# Appendix. Dipolar and spin–orbit anisotropy of an Fe monolayer on Au(001) from saturation fields

## A.1 Data and model

The magnetic anisotropy of an Fe monolayer on Au(001) is to be split into a dipolar part, which follows from the Breit interaction, and a spin–orbit part. The data were made for this exercise and are rounded like readings. They are the in-plane lattice constant $a$ = 0.287 nm, with error $\sigma_a$ = 0.002 nm, and the saturation fields $B_N$ of films of $N$ atomic layers, each with error $\sigma_B$ = 0.03 T. All errors are independent standard deviations.

| $N$ | 1 | 2 | 4 | 8 |
|---|---|---|---|---|
| $B_N$ (T) | -0.71 | 0.76 | 1.49 | 1.80 |

A positive $B_N$ is the field along the normal that saturates a film with an easy plane. A negative $B_N$ means that the normal is the easy axis and that an in-plane field $|B_N|$ saturates the film. SI units are used.

The following model is assumed, and the inferred values are its parameters.

- The layers are infinite square lattices in body-centred cubic stacking, with spacing $a/2$. The Au carries no moment.
- Each Fe atom carries a rigid, spherical magnetisation density of total moment $m$, and these densities do not overlap.
- All moments point along one unit vector $\mathbf n$, at an angle $\theta$ to the normal, without thermal fluctuations.
- Spin–orbit coupling adds $-K\cos^2\theta$ per surface cell of area $a^2$, for both faces together. There is no further anisotropy.

The unknowns $m$ and $K$ are taken to be independent of $N$.

## A.2 From the Breit term to dipoles

For two electrons at separation $\mathbf r$, with Dirac matrices $\boldsymbol\alpha_1$ and $\boldsymbol\alpha_2$, the frequency-independent Breit operator is

$$
H_B=-\frac{e^2}{4\pi\varepsilon_0}\,\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\hat{\mathbf r})(\boldsymbol\alpha_2\cdot\hat{\mathbf r})}{2r}.
$$

Its Hartree part contains the current density $\mathbf j=-ec\sum_{\rm occ}\psi^\dagger\boldsymbol\alpha\psi$. The kernel can be written as

$$
\frac{\delta_{\mu\nu}+\hat r_\mu\hat r_\nu}{2r}=\frac{\delta_{\mu\nu}}{r}-\frac12\,\partial_\mu\partial_\nu r .
$$

For localised stationary currents $\nabla\cdot\mathbf j=0$, so the last term drops out on integration by parts. With $1/(\varepsilon_0c^2)=\mu_0$ and a factor $1/2$ against double counting, there remains the current–current energy

$$
E=-\frac{\mu_0}{8\pi}\iint\frac{\mathbf j(\mathbf r)\cdot\mathbf j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{A1}
$$

In the model $\mathbf j$ is the curl of the magnetisation density $\mathbf M(\mathbf r)$. A second integration by parts gives $E=-\tfrac12\int\mathbf M\cdot\mathbf B\,d^3r$, where $\mathbf B$ is the field of these currents. The self-energy of a spherical atom does not depend on $\mathbf n$ and is dropped. Outside the atom its field is that of a point dipole. Each component of this field is harmonic inside any other atom, so its spherical average there equals its value at the centre. Hence

$$
E=\frac{\mu_0m^2}{8\pi}\sum_{i\ne j}\mathbf n\cdot\mathsf D(\mathbf r_{ij})\,\mathbf n,\qquad
\mathsf D_{\mu\nu}(\mathbf r)=\frac{\delta_{\mu\nu}-3\hat r_\mu\hat r_\nu}{r^3}. \tag{A2}
$$

The tensor $\mathsf D$ is traceless. Summed over a sphere cut from a cubic lattice and centred on a site, it is also proportional to the unit tensor by symmetry. Such a sphere therefore gives zero.

## A.3 Lattice sums

Seen from one atom, the layer $l$ spacings away has a fourfold axis. Its sum of $\mathsf D$ is thus $a^{-3}t_l\,\mathrm{diag}(-\tfrac12,-\tfrac12,1)$, which defines $t_l$, and contraction with $\mathbf n$ gives $a^{-3}t_l(3\cos^2\theta-1)/2$. A film contains $N-l$ pairs of layers at distance $l$. The energy per atom is therefore a constant plus $\Delta_N\cos^2\theta$, with

$$
\Delta_N=E_\perp-E_\parallel=\frac34\,\frac{\mu_0}{4\pi}\frac{m^2}{a^3}\,s_N,\qquad
s_N=t_0+2\sum_{l=1}^{N-1}\Big(1-\frac lN\Big)t_l . \tag{A3}
$$

For the monolayer, Jacobi's two-square theorem gives

$$
s_1=t_0=\sum_{(p,q)\ne(0,0)}(p^2+q^2)^{-3/2}=4\,\zeta(3/2)\,\beta(3/2),
$$

where $\zeta$ is Riemann's zeta function and $\beta$ is Dirichlet's beta function. Its value is $t_0$ = 9.034.

For the other layers, $\mathsf D_{zz}=-\partial_z^2(1/r)$ has the two-dimensional Fourier transform $-2\pi Ge^{-Gz}$ at height $z>0$. Successive layers are shifted by $(a/2,a/2)$, so Poisson summation yields

$$
t_l=-4\pi^2\sum_{p,q}(-1)^{l(p+q)}\,g\,e^{-\pi lg},\qquad g=\sqrt{p^2+q^2},\quad l\ge1 .
$$

The first values are $t_1$ = 4.1764, $t_2$ = -0.3275 and $t_3$ = 0.0124.

The thick-film limit follows by drawing a large sphere around an interior atom. The sites inside contribute zero. Outside, the sum goes over into an integral with site density $2/a^3$. By Gauss's theorem the integral of $\mathsf D_{zz}$ receives $4\pi$ from the two film faces and $-4\pi/3$ from the sphere, so that $s_\infty=16\pi/3$. The layer sum $t_0+2\sum_{l\ge1}t_l$ = 16.755 reproduces this value. With the mean magnetisation $M=2m/a^3$,

$$
\Delta_\infty=\frac{\mu_0m^2}{a^3}=\frac{\mu_0M^2}{2}\,\frac{a^3}{2},
$$

which is $\mu_0M^2/2$ per volume. For any thickness, $\Delta_N=f_N\Delta_\infty$ with $f_N=3s_N/(16\pi)$.

## A.4 Inversion

In a field $B$ along the normal, the energy per atom is $(\Delta_N-K/N)\cos^2\theta-mB\cos\theta$. For a positive bracket the minimum lies at $\cos\theta=B/B_N$ up to saturation, where $mB_N=2(\Delta_N-K/N)$. For a negative bracket and an in-plane field, the Zeeman term is $-mB\sin\theta$ and the minimum lies at $\sin\theta=B/|B_N|$. Both cases are covered by

$$
B_N=f_NP-u_NQ,\qquad u_N=\frac1N,\quad P=\mu_0M,\quad Q=\frac{2K}{m}. \tag{A4}
$$

The monolayer reading is one equation for two unknowns. Fixing $m$ at the compiled spin moment of bulk bcc Fe, 2.13 $\mu_B$ (Ekholm 2018), would give $K=\Delta_1-mB_1/2$ = 0.114 meV, conditional on that choice. The thicker films remove the need for it.

Equation (A4) is linear in $P$ and $Q$. Write $S_{xy}=\sum_Nx_Ny_N$ over the four films and $W=S_{ff}S_{uu}-S_{fu}^2$. Minimising $\chi^2=\sum_N(B_N-f_NP+u_NQ)^2/\sigma_B^2$ gives

$$
P=\frac{S_{uu}S_{fB}-S_{fu}S_{uB}}{W},\qquad
Q=\frac{S_{fu}S_{fB}-S_{ff}S_{uB}}{W}. \tag{A5}
$$

The data yield $P$ = 2.165 T and $Q$ = 1.878 T, with $\chi^2$ = 0.99 for two degrees of freedom.

| $N$ | 1 | 2 | 4 | 8 |
|---|---|---|---|---|
| $f_N$ | 0.5392 | 0.7884 | 0.8939 | 0.9469 |
| fitted $B_N$ (T) | -0.710 | 0.768 | 1.466 | 1.816 |

The model parameters and the dipolar anisotropy of the monolayer follow from

$$
m=\frac{Pa^3}{2\mu_0},\qquad K=\frac{PQa^3}{4\mu_0},\qquad \Delta_1=\frac{f_1P^2a^3}{4\mu_0}. \tag{A6}
$$

## A.5 Propagation of errors

By (A5), an error $\delta B_N$ shifts $P$ by $(S_{uu}f_N-S_{fu}u_N)\,\delta B_N/W$ and $Q$ by $(S_{fu}f_N-S_{ff}u_N)\,\delta B_N/W$. Summing squares and products over the independent readings gives the variances and the covariance

$$
\sigma_P^2=\frac{\sigma_B^2S_{uu}}{W},\qquad
\sigma_Q^2=\frac{\sigma_B^2S_{ff}}{W},\qquad
C_{PQ}=\frac{\sigma_B^2S_{fu}}{W}.
$$

Thus $\sigma_P$ = 0.026 T and $\sigma_Q$ = 0.036 T, with correlation coefficient $\rho=C_{PQ}/(\sigma_P\sigma_Q)$ = 0.69. The $f_N$ do not contain $a$, so $P$ and $Q$ are uncorrelated with it.

Let $\epsilon_x=\sigma_x/x$ denote a relative error. To first order in the errors, logarithmic differentiation of (A6) gives

$$
\epsilon_m^2=\epsilon_P^2+9\epsilon_a^2,\qquad
\epsilon_{\Delta_1}^2=4\epsilon_P^2+9\epsilon_a^2,\qquad
\epsilon_K^2=\epsilon_P^2+\epsilon_Q^2+2\rho\,\epsilon_P\epsilon_Q+9\epsilon_a^2 .
$$

In the ratio $\eta=K/\Delta_1=Q/(f_1P)$ the lattice constant cancels and the correlation term changes sign:

$$
\epsilon_\eta^2=\epsilon_P^2+\epsilon_Q^2-2\rho\,\epsilon_P\epsilon_Q .
$$

| Quantity | Value | Standard error |
|---|---|---|
| $m$ ($\mu_B$) | 2.196 | 0.053 |
| $\Delta_1$ (meV) | 0.0742 | 0.0023 |
| $K$ (meV) | 0.1193 | 0.0042 |
| $\eta$ | 1.608 | 0.022 |

The lattice constant contributes more to the error of $m$ than the fields do: $3\epsilon_a$ = 2.1 % against $\epsilon_P$ = 1.2 %. The ratio $\eta$ exceeds one by more than ten standard errors. In the model monolayer the spin–orbit term therefore outweighs the Breit–Hartree term, which favours the plane.

## A.6 Bias of a continuum analysis

Setting $f_N=1$ assigns the energy $\mu_0M^2/2$ per volume to every film. The effect on the inversion follows from rearranging (A3):

$$
f_N=1-\frac{\kappa}{N}+r_N,\qquad
\kappa=\frac{3}{8\pi}\sum_{l\ge1}l\,t_l,\qquad
r_N=\frac{3}{8\pi}\sum_{l>N}\Big(\frac lN-1\Big)t_l ,
$$

with $\kappa$ = 0.425 and $r_1$ = -0.036. Equation (A4) becomes $B_N=P-(Q+\kappa P)/N+Pr_N$. The $\kappa$ term has the same thickness dependence as the spin–orbit term, so a continuum fit counts the dipolar energy $\kappa\Delta_\infty$ = 0.058 meV as part of $K$.

Repeating (A5) and (A6) with $f_N=1$ gives $K$ = 0.186 meV and $\chi^2$ = 1.84. This $K$ lies 0.066 meV above the lattice result; the part beyond $\kappa\Delta_\infty$ comes from the $r_N$ and the residuals of the lattice fit. Both fits have $\chi^2$ below 2, its expectation value for two degrees of freedom, so these data do not reject the continuum form, although it shifts $K$ by more than ten standard errors.

Setting $f_N=1$ hardly changes the fitted fields, as the plot of $B_N$ against $1/N$ shows for the lattice fit ($P$ = 2.165 T, $Q$ = 1.878 T) and the continuum fit ($P$ = 2.190 T, $Q$ = 2.890 T), with straight segments joining the values at integer $N$. The two differ in their dipolar parts: the lattice term $f_NP$ falls almost linearly with $1/N$, to 1.17 T for the monolayer, while the continuum term stays constant. The continuum fit therefore assigns the whole slope to spin–orbit coupling and overestimates $K$.

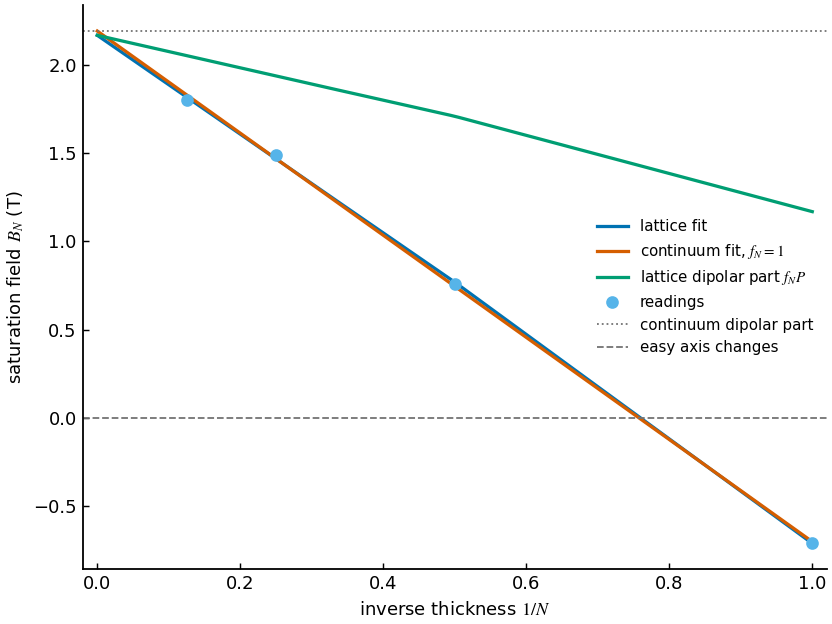

